# The Hohenberg–Kohn theorem for a periodic solid

The ground-state electron density of a crystal fixes its periodic potential up to an additive constant. We prove this on a ring, solve a two-mode model in closed form, and compare the model with the Mathieu bands of a cosine lattice.

## Premises

Place $N$ electrons of mass $m$ on a ring of $M$ cells of period $a$, so that wavefunctions repeat after the length $L=Ma$. This is the one-dimensional Born–von Karman torus. The Hamiltonian is

$$H=T+W+\sum_{i=1}^{N}v(x_i),$$

with kinetic energy $T$ and a bounded pair interaction $W$ that depends on the electron separations. We omit the ion–ion energy, which contains no electron coordinate.

The potential energy $v$ is real, independent of spin, and has finitely many Fourier components. With $g=2\pi/a$ and $G$ running over the integer multiples of $g$,

$$v(x)=\sum_G v_G\,e^{iGx},\qquad v_G=\frac1L\int_0^L v(x)\,e^{-iGx}\,dx .$$

The components $n_G$ of the density $n(x)$ are defined likewise. Thus $n_0=N/L$, while $v_0$ sets the zero of energy. When potentials are compared, $N$, $L$, $m$ and $W$ stay fixed, and each ground state is taken to be nondegenerate.

## The general statement

**The density is periodic.** Moving all electrons by $a$ commutes with $H$. A nondegenerate ground state $\Psi$ therefore changes by a phase factor, and $n(x+a)=n(x)$.

**The energy splits into two parts.** All antisymmetric states with the same density have the same potential energy. Among them, the ground state minimises $\langle T+W\rangle$. Its energy per length is therefore

$$e=f[n]+\sum_G v_G\,n_{-G},\qquad f[n]=\frac1L\min_{\Phi\to n}\langle\Phi|T+W|\Phi\rangle, \tag{1}$$

where the search runs over normalised antisymmetric states $\Phi$ of density $n$. The definition of $f$ does not contain $v$.

**The density fixes the potential.** Let $v$ and $v'$ differ by more than a constant, and suppose they share a ground state $\Psi$. Subtracting their Schrödinger equations gives

$$\Big[\sum_i\big(v'(x_i)-v(x_i)\big)-L(e'-e)\Big]\Psi=0 .$$

The bracket is a trigonometric polynomial that vanishes wherever $\Psi\neq0$, which is a set of positive measure. It then vanishes identically, making $v'-v$ constant, a contradiction.

The two ground states thus differ. Using each as a trial state for the other Hamiltonian gives, by the variational principle,

$$e'<e+\sum_G(v'_G-v_G)\,n_{-G},\qquad e<e'-\sum_G(v'_G-v_G)\,n'_{-G}.$$

Add the two inequalities. The $G=0$ term drops out because $n'_0=n_0$, leaving

$$\sum_{G\neq0}(v'_G-v_G)\,(n'_{-G}-n_{-G})<0. \tag{2}$$

Equal densities would make this sum zero. Hence **the $n_G$ fix every $v_G$ with $G\neq0$**. The component $v_0$ stays free: changing it by $C$ leaves $\Psi$ unchanged and adds $n_0C$ to $e$. In three dimensions the same steps apply, with $L$ replaced by the torus volume and $G$ running over the reciprocal lattice.

## A two-mode model

Take $W=0$, $N=2$ and the cosine lattice

$$v(x)=v_0+V\left(e^{igx}+e^{-igx}\right),$$

for which $v_{\pm g}=V$. The lowest orbital on a ring is nodeless and nondegenerate, so here it is even and has period $a$. Two electrons of opposite spin fill it and form a nondegenerate ground state.

A single basis function would give a density that cannot respond to $V$. The smallest responsive model keeps the two lowest even, periodic modes:

$$\phi_0=\sqrt{1/L},\qquad \phi_1=\sqrt{2/L}\,\cos gx .$$

With $K=\tfrac12(\hbar g)^2/m$, the one-electron Hamiltonian in this basis is

$$h=\begin{pmatrix}v_0&V\sqrt2\\ V\sqrt2&v_0+K\end{pmatrix}.$$

Its lower eigenvalue is

$$\varepsilon=v_0+\tfrac12(K-D),\qquad D=\sqrt{K^2+8\cdot V^2}.$$

The orbital is $\psi=\phi_0\cos\theta-\phi_1\sin\theta$, with $\cos2\theta=K/D$ and $\sin2\theta=2\sqrt2\cdot V/D$. The density $2\psi^2$ is

$$n(x)=n_0\left[1-\sqrt2\,\sin2\theta\,\cos gx+\sin^2\theta\,\cos2gx\right].$$

Define the density modulation $\rho=n_g/n_0$. Then

$$\rho=-2\cdot\frac{V}{D},\qquad \frac{d\rho}{dV}=-2\cdot\frac{K^2}{D^3}<0. \tag{3}$$

The sign of $\rho$ shows that electrons gather where $v$ is low. For two cosine potentials, inequality (2) reads $2n_0(V'-V)(\rho'-\rho)<0$, which the negative slope in (3) confirms.

Since $1-2\rho^2=K^2/D^2$, the map can be inverted:

$$V=-\frac{K\rho}{2\sqrt{1-2\rho^2}},\qquad |\rho|<\frac1{\sqrt2}. \tag{4}$$

This is the theorem in closed form: the density returns $V$, and it contains no trace of $v_0$.

The model's $f$ is the kinetic energy per length, $n_0K\sin^2\theta$. Written in terms of $\rho$, equation (1) becomes

$$e=f(\rho)+n_0v_0+2n_0V\rho,\qquad f(\rho)=\tfrac12n_0K\left(1-\sqrt{1-2\rho^2}\right). \tag{5}$$

Now treat $\rho$ as a trial variable. Setting $de/d\rho=0$ gives $df/d\rho=-2n_0V$, which is (4) again. Because $d^2f/d\rho^2=n_0K(1-2\rho^2)^{-3/2}$ is positive, this point is the unique minimum, and there $e=n_0\varepsilon$.

## Numbers for a model superlattice

Consider a model semiconductor superlattice with $M=3$, an assumed period of 10 nm, an assumed effective mass of 0.2 electron masses and an assumed $V$ of 20 meV. Choose $v_0=0$. Then $K$ is 75.2 meV and $\rho$ is −0.425.

In (5), $f$ is 0.503 meV/nm and the potential term is -1.133 meV/nm. The energy $e$ is -0.630 meV/nm, equal to $n_0\varepsilon$.

## Comparison with the Mathieu bands

Without the two-mode restriction, the substitution $z=\pi x/a$ turns the orbital equation into Mathieu's equation,

$$\frac{d^2\psi}{dz^2}+(A-2q\cos2z)\,\psi=0,\qquad A=\frac{4(\varepsilon-v_0)}{K},\quad q=\frac{4V}{K}.$$

We solve it in plane waves $e^{i(k+jg)x}$ with $j=-6,\dots,6$, by diagonalising

$$h_{jl}(k)=\left[v_0+K(j+k/g)^2\right]\delta_{jl}+V\,\delta_{|j-l|,1}.$$

The three-cell ring allows the Bloch wavevectors $k=0,\pm g/3$. Two electrons occupy the bottom of the lowest band. Six electrons fill that band, and for each $V$ below a gap separates the filled from the empty levels, so this ground state is also nondegenerate.

The Hellmann–Feynman theorem gives $\rho=\tfrac12\,\partial\bar\varepsilon/\partial V$, where $\bar\varepsilon$ is the mean energy of the occupied orbitals. For four assumed amplitudes:

| $V$ (meV) | $\rho$, two modes, $N=2$ | $\rho$, Mathieu, $N=2$ | $\rho$, Mathieu, $N=6$ |
|---|---|---|---|
| 5 | -0.131 | -0.131 | -0.193 |
| 20 | -0.425 | -0.436 | -0.507 |
| 40 | -0.589 | -0.627 | -0.652 |
| 80 | -0.671 | -0.753 | -0.756 |

In each column $\rho$ falls as $V$ rises, as (2) requires. The last two columns differ, so the relation between $\rho$ and $V$ depends on the electron number.

Does each value of $\rho$ belong to just one $V$ between the tabulated amplitudes as well? The plot follows the three columns continuously for $M=3$, a period of 10 nm and a mass of 0.2 electron masses, and every curve falls monotonically, so at fixed $N$ the density returns a single $V$. The two-mode curve follows the Mathieu result for $N=2$ at small $V$, but it stays above $-1/\sqrt2$, a bound that both Mathieu curves cross.

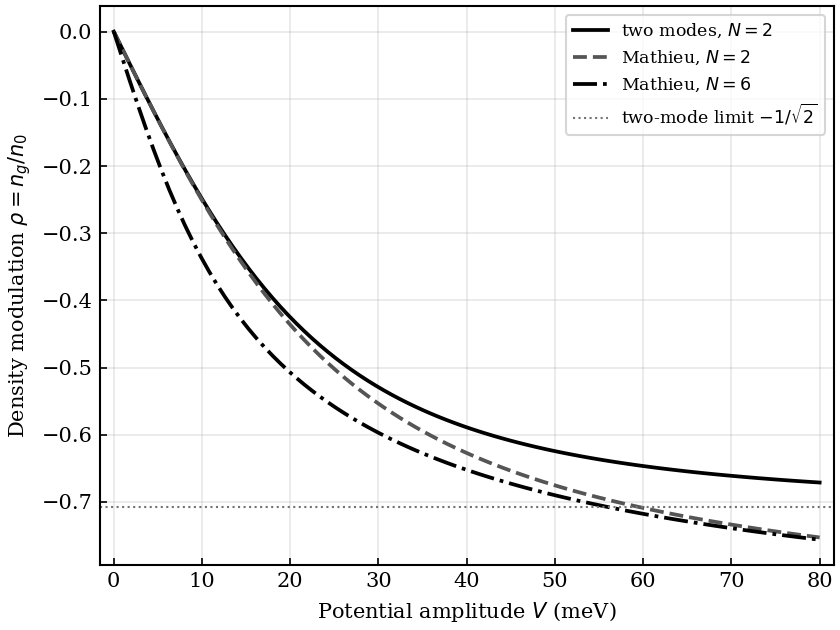

For $N=2$ the unrestricted problem also has an explicit inverse. The nodeless orbital is proportional to $\sqrt n$, so its Schrödinger equation gives

$$v(x)-\varepsilon=\frac{\hbar^2}{m}\,\frac{1}{2\sqrt n}\,\frac{d^2\sqrt n}{dx^2}. \tag{6}$$

The unknown constant $\varepsilon$ enters the $G=0$ component and no other. Applied to the Mathieu density of the second table row, (6) returns $v_g$ = 20 meV and, to numerical accuracy, $v_{2g}=0$. The two-mode formula (4), applied to the same density, returns 20.8 meV, because restricting the basis changes $f$.

## What the premises do

**The basis must resolve the potential.** Add a second harmonic $2U\cos2gx$ to $v$. In the two-mode model this replaces $K$ by $K+U$ in $h$, so for $K+U>0$ the density depends on the ratio $V/(K+U)$. The amplitude pairs $(V,0)$ and $(3\cdot V/2,\,K/2)$ then give the same density. The proof of (2) used the Schrödinger equation at each point, whereas the model imposes just two projections of it. The model's uniqueness therefore holds within the single-cosine family.

The plane-wave calculation, with $U\delta_{|j-l|,2}$ added to $h_{jl}$, separates the two potentials. For $N=2$ and $V$ of 20 meV, they give $\rho$ values of -0.436 and -0.341. The sum in (2) is −1.01 meV/nm, negative as required.

**Nondegeneracy secures the periodicity.** Take $M=3$, $N=4$ and $W=V=0$. Two electrons fill the constant orbital. The other two can fill $\sqrt{2/L}\cos(2\pi x/L)$ or, at the same energy, its sine partner. The first choice gives

$$n(x)=\frac2L\left[2+\cos\frac{4\pi x}{L}\right].$$

Here $n(0)=6/L$ but $n(a)=3/L$, so this degenerate ground state lacks the period of the lattice.